STUDENT: Sulfur on germanium(100) caps the sites that carry interface states. If I cap half of them, is the Fermi level half released?

LECTURER: We need a measure of "released" first. Let Φ be the metal work function and φ the electron barrier, φ = Ec − EF, with Ec the conduction-band edge at the interface. All energies are electron energies, and q > 0 is the elementary charge. The measure is the slope

S = dφ/dΦ.

S = 1 means that the barrier follows the work function one to one, and S = 0 means that it ignores it. Your question is how S depends on the capped fraction θ.

STUDENT: Which model connects the two?

LECTURER: A thin interfacial layer between metal and germanium, with these premises.

(a) The layer has thickness d and absolute permittivity ε, and contains no charge.
(b) States on the germanium side of the layer have a density D per area and energy. D is uniform over all energies at which the occupation changes in this problem.
(c) These states are neutral in total when EF lies at the neutrality level EN. Write φN = Ec − EN.
(d) The states are in equilibrium with the metal, so one Fermi level fills both.
(e) Charge inside the germanium, behind the interface, is left out of the charge balance.

STUDENT: I object to (e). The bands bend in the germanium, and bending needs charge.

LECTURER: It does. For a bending energy ψ and doping N, the depletion approximation gives a width w = √(2εsψ/(q²N)), with εs the permittivity of germanium. The charge per area is then qNw = √(2εsNψ). At fixed ψ this goes to zero as N → 0. We work in that light-doping limit, and we also leave out mobile carriers in the germanium.

STUDENT: Then the interface states hold the charge. But at finite temperature they aren't filled sharply up to EF.

LECTURER: They needn't be. Let f(E − EF) be the Fermi function. The number of electrons per area beyond neutrality is

D ∫ [f(E − EF) − f(E − EN)] dE.

Differentiate the integral with respect to EF. The result is −∫ f′ dE = 1, because f falls from 1 to 0. The integral vanishes at EF = EN, so it equals EF − EN at any temperature. Since EF − EN = φN − φ, the interface charge per area is

Q = −qD(φN − φ).   (1)

STUDENT: And the metal?

LECTURER: Total charge is zero, so the metal surface carries −Q. Let x run from the metal to the germanium. The field is zero inside the metal, so Gauss's law gives a field −Q/ε in the layer. The electrostatic potential of the metal minus that of the germanium side is field times thickness, −Qd/ε. An electron has charge −q, so its potential energy on the metal side is higher by

ΔU = qQd/ε.   (2)

STUDENT: How does the barrier enter?

LECTURER: Through the local vacuum level, which follows the electron's potential energy. At the metal it lies at EF + Φ. At the germanium it lies at Ec + χ = EF + φ + χ, with χ the electron affinity. The difference is

ΔU = Φ − χ − φ.   (3)

STUDENT: Sulfur brings bond dipoles of its own. You can't ignore those.

LECTURER: Let them add a step δ to the right side of (2). I assume that δ may depend on θ but not on Φ. Equating (2), with this step, to (3) and inserting (1) gives

Φ − χ − φ = (q²Dd/ε)(φ − φN) + δ.

Set b = q²Dd/ε and collect the terms in φ:

φ(1 + b) = Φ − χ − δ + bφN.

Divide by 1 + b:

φ = (Φ − χ − δ)/(1 + b) + φN b/(1 + b).   (4)

Now differentiate at fixed θ, with χ, φN and δ independent of Φ:

S = 1/(1 + b).   (5)

The dipole shifts the barrier but drops out of the slope.

STUDENT: So far there is no coverage in it.

LECTURER: That takes one more premise. Let D0 be the density on the bare interface, and let θ be the fraction of state-bearing sites that sulfur caps. Each site carries an equal share of the states at each energy, and capping removes that share. The remaining states keep the neutrality level EN, and d and ε stay the same. Then D = D0(1 − θ). With the bare charging ratio

B = q²D0d/ε,

we have b = B(1 − θ), and (5) becomes

S(θ) = 1/[1 + B(1 − θ)].   (6)

B is a pure number, since D0 counts states per area and energy.

STUDENT: There's my answer, then. Half the states gone, half the release.

LECTURER: Differentiate (6):

dS/dθ = B/[1 + B(1 − θ)]² = BS².

The slope is B/(1 + B)² at θ = 0 and B at θ = 1. The last sites therefore release the level faster than the first ones, by a factor (1 + B)². S is not linear in θ when B > 0.

STUDENT: Then turn it around. I name a target St, and you tell me the coverage.

LECTURER: Take 0 < St ≤ 1 and B > 0. Setting S(θ) = St in (6) and inverting both sides gives

1/St = 1 + B(1 − θ).

Subtract 1, divide by B, and solve for θ:

θ = 1 − (1/St − 1)/B.   (7)

STUDENT: With a small B that can come out negative. What is a negative coverage?

LECTURER: It is a sign that you need no sulfur. The right side of (7) is negative when 1/St − 1 > B, which is the same as St < 1/(1 + B). The bare interface then exceeds the target already. Since dS/dθ > 0, each coverage above the threshold also meets the target. The smallest coverage that gives S ≥ St is therefore

θmin = max{0, 1 − (1/St − 1)/B}.   (8)

It never exceeds 1, because 1/St − 1 ≥ 0, and it equals 1 when St = 1.

STUDENT: So a dirtier start needs a higher coverage. Does it also change how many states I may leave behind?

LECTURER: No. When (7) is positive, multiply 1 − θ by D0:

D0(1 − θ) = (ε/(q²d))(1/St − 1).   (9)

D0 has cancelled. The layer and the target set the density that may remain, and the starting density sets how much has to go.

STUDENT: Put numbers on it for germanium(100).

LECTURER: We take a model contact with these assumed parameters: D0 = 5 × 10¹⁴ cm⁻² eV⁻¹, d = 0.5 nm, and a relative permittivity of the layer of 4. The charging ratio is

B = q²D0d/ε = 11.3.

The bare interface has S = 1/(1 + B) = 0.0812. Let the target be St = 0.5. Equation (8) gives

θmin = 0.912.

By (9), the density left is 4.42 × 10¹³ cm⁻² eV⁻¹.

STUDENT: And my half coverage?

LECTURER: Equation (6) at θ = 1/2 gives S = 0.150, less than half of the target.

θ runs from 0 to 1 in the plot of S(θ) from (6), with the charging ratio held at B = 11.3. The straight line joins the same end points and shows what a release linear in coverage would look like. The curve lies below it in between and reaches the target St = 0.5 only at θmin = 0.912.

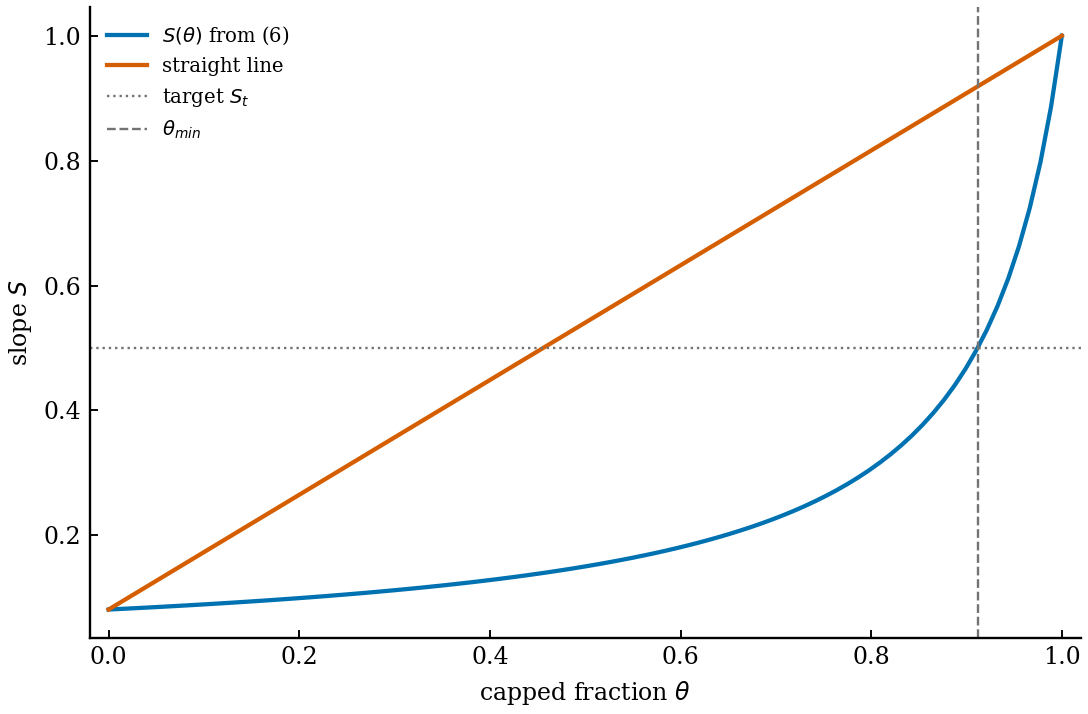

STUDENT: What does the target coverage do for the barrier itself?

LECTURER: For that we need the band gap of germanium, 0.66 eV at 300 K (compiled value, Wing 2021). Assume that EN lies 0.1 eV above the valence-band edge, so φN = 0.560 eV. Assume also Φ − χ = 0.2 eV and δ = 0 at both coverages. Equation (4) then gives a barrier of 0.531 eV on the bare interface and 0.380 eV at θmin. In this model, capping a fraction 0.912 of the sites raises S from 0.0812 to 0.5 and lowers the electron barrier by 0.151 eV.